Secondary-electron escape from an unbiased Faraday cup

I want the factor by which a Faraday cup overstates an ion current when secondary electrons leave through its mouth, and the dose error that follows from it.

Premises and conventions

The cup is a circular cylinder with a flat base. Its mouth is a circular opening of radius a, coaxial with the cylinder, in the plane at height L above the base. The inner radius of the cylinder is at least a, and the lid around the mouth, if there is one, is thin. I write e > 0 for the elementary charge and count a current as positive when positive charge enters the cup. I assume the following.

(i) Every ion of the beam enters with charge +qe, where q is a positive whole number, strikes the base and stays. Nothing but secondary electrons leaves the cup.

(ii) Each ion releases g electrons on average from the base. Their mean angular distribution follows the cosine law: the probability per unit solid angle is cos θ/π, with θ measured from the base normal.

(iii) There is no electric or magnetic field between base and mouth, so electrons move in straight lines. An electron that passes the mouth does not return.

(iv) An electron that reaches the wall or the lid is absorbed there and releases no further electron.

(v) The cup and the coating on its base hold a constant charge, so the meter current equals the net current through the mouth.

Step 1. Normalisation

The solid-angle element is dΩ = sin θ dθ dφ. Over the hemisphere above the base,

∫ (cos θ/π) dΩ = 2 ∫₀^{π/2} sin θ cos θ dθ = 1.

So cos θ/π is a proper probability density, and the share of electrons in any cone is its integral over that cone.

Step 2. Escape from the centre of the base

The interior of the cylinder is convex, so a straight line from the base to a point of the mouth meets no wall on its way. An electron therefore escapes if and only if its line crosses the mouth disc. From the centre of the base, the rim of the mouth is seen at the angle θₘ with tan θₘ = a/L, for every azimuth φ. The escaping fraction is

f = 2 ∫₀^{θₘ} sin θ cos θ dθ = sin² θₘ.

With sin² θₘ = tan² θₘ/(1 + tan² θₘ) this becomes

f = a²/(a² + L²).   (1)

Step 3. The same fraction from the mouth plane

I repeat the count by area, because I need the area density below. Let ρ be the distance, in the mouth plane, from the point straight above the emission point. The path length is s = √(L² + ρ²), and cos θ = L/s. An area dA of the mouth plane fills the solid angle cos θ dA/s². The probability per unit area is therefore

p(ρ) = (cos θ/π)(cos θ/s²) = L²/[π(L² + ρ²)²].   (2)

Integrated over the disc,

∫₀^a p(ρ) 2πρ dρ = L² [1/L² − 1/(L² + a²)] = a²/(a² + L²),

which agrees with (1).

Step 4. What a beam spot of finite size does

Suppose an ion lands at a distance r from the centre. Seen from the point above it, the mouth is a disc of radius a displaced by r. I compare this disc with an undisplaced one. Both have the same area, so the parts they do not share have equal areas too. The part belonging to the undisplaced disc has ρ ≤ a, hence p ≥ p(a), since p falls with ρ. The part belonging to the displaced disc has ρ ≥ a, hence p ≤ p(a). The displaced disc thus collects no more than the undisplaced one:

f(r) ≤ f(0) = f.

Averaging over landing points preserves the inequality. Equation (1) is an upper bound for any beam spot on the base.

For a small offset I also want the size of the reduction. By symmetry f(r) depends on the length of the offset alone, and it is smooth, so f(r) = f + Cr² + O(r⁴). In two dimensions the Laplacian of Cr² is 4C. Taking the Laplacian inside the integral over the mouth and using the divergence theorem gives

4C = ∫ ∇²p dA = 2πa p′(a).

From (2), p′(a) = −4aL²/[π(L² + a²)³]. Hence

C = −2a²L²/(a² + L²)³.

For a uniform centred spot of radius b, the mean of r² is b²/2. To second order in b, the mean escaping fraction is

f_spot = f [1 − L²b²/(a² + L²)²].   (3)

Step 5. Charge balance

Let N be the number of ions entering per unit time. The true ion current is I = qeN. Per ion, the cup gains the charge qe, loses g electrons from the base, and recovers g(1 − f) of them at its wall and lid. In units of e the net gain is

q + g − g(1 − f) = q + gf.

The sign is positive because the loss of a negative charge is a gain of positive charge. The meter reads

I_m = eN(q + gf) = I(1 + gf/q).

With (1), for emission from the centre,

I_m/I = 1 + ε,  ε = (g/q) a²/(a² + L²).   (4)

The charge number q stands in the denominator because the electron contribution is compared with an ion contribution of q elementary charges.

Step 6. Deep cup and required depth

Put x = (a/L)². Then f = x/(1 + x), so x/f = 1 + x. Replacing f by x, the leading form for a deep cup, overstates f by the relative amount x. As L/a grows without limit, x tends to zero and ε approaches (g/q)(a/L)².

If the current error may be at most a tolerance τ, with 0 < τ < g/q, I solve ε ≤ τ for the depth. From (4), a² + L² ≥ a²g/(qτ), hence

L ≥ a √[g/(qτ) − 1].   (5)

Step 7. From current to dose

I now let the controller infer the ion number from the collected charge as Q/(qe). I assume that the wafer dose is a fixed factor times the number of ions that enter the cup, that this factor is known, and that g and f are constant during the implant. By (4), the inferred number is 1 + ε times the true number. If the controller stops at the set dose D_set, the delivered dose is

D = D_set/(1 + ε).   (6)

The shortfall relative to the set dose is

1 − D/D_set = ε/(1 + ε).

An overstated current therefore produces an underdosed wafer.

Numerical illustration: Sb⁺ at 80 keV on a silicon-coated base

The ion is singly charged, so q = 1. I take a model cup with a = 10 mm and L = 60 mm, and an assumed yield of g = 1.5 electrons per ion for this ion, energy and coating. The energy enters the calculation through g; the geometrical fraction f does not contain it. The results below belong to this model, since they rest on the assumed yield.

Equation (1) gives

f = 0.0270, or 2.70 % of the secondary electrons.

Equation (4) gives

ε = 4.05 %.

For a meter reading of 0.2 mA, the true ion current is I = I_m/(1 + ε) = 0.1922 mA.

For a set dose of 10¹⁵ cm⁻², equation (6) gives a delivered dose of 9.610 × 10¹⁴ cm⁻², a shortfall of 3.90 %.

These values use emission from the centre. For a uniform centred spot of radius 3 mm, equation (3) lowers f, and with it ε, by 0.24 % of its own value.

To bring the current error down to 1 % with the same mouth and yield, equation (5) requires a depth of at least 122 mm.

The two curves merge for deep cups and separate as L approaches a, where the leading form lies well above the full result. They show the current error ε from equation (4) and its deep-cup form (g/q)(a/L)² against the depth L, for emission from the centre with a = 10 mm, g = 1.5 and q = 1 held fixed. The full curve crosses the tolerance of 1 % at the required depth of 122 mm.

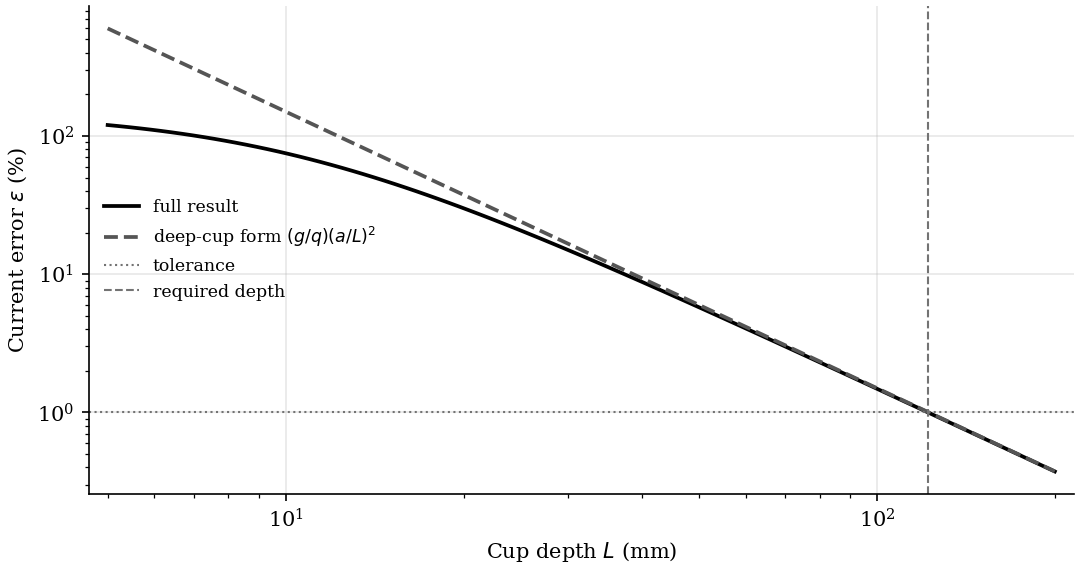

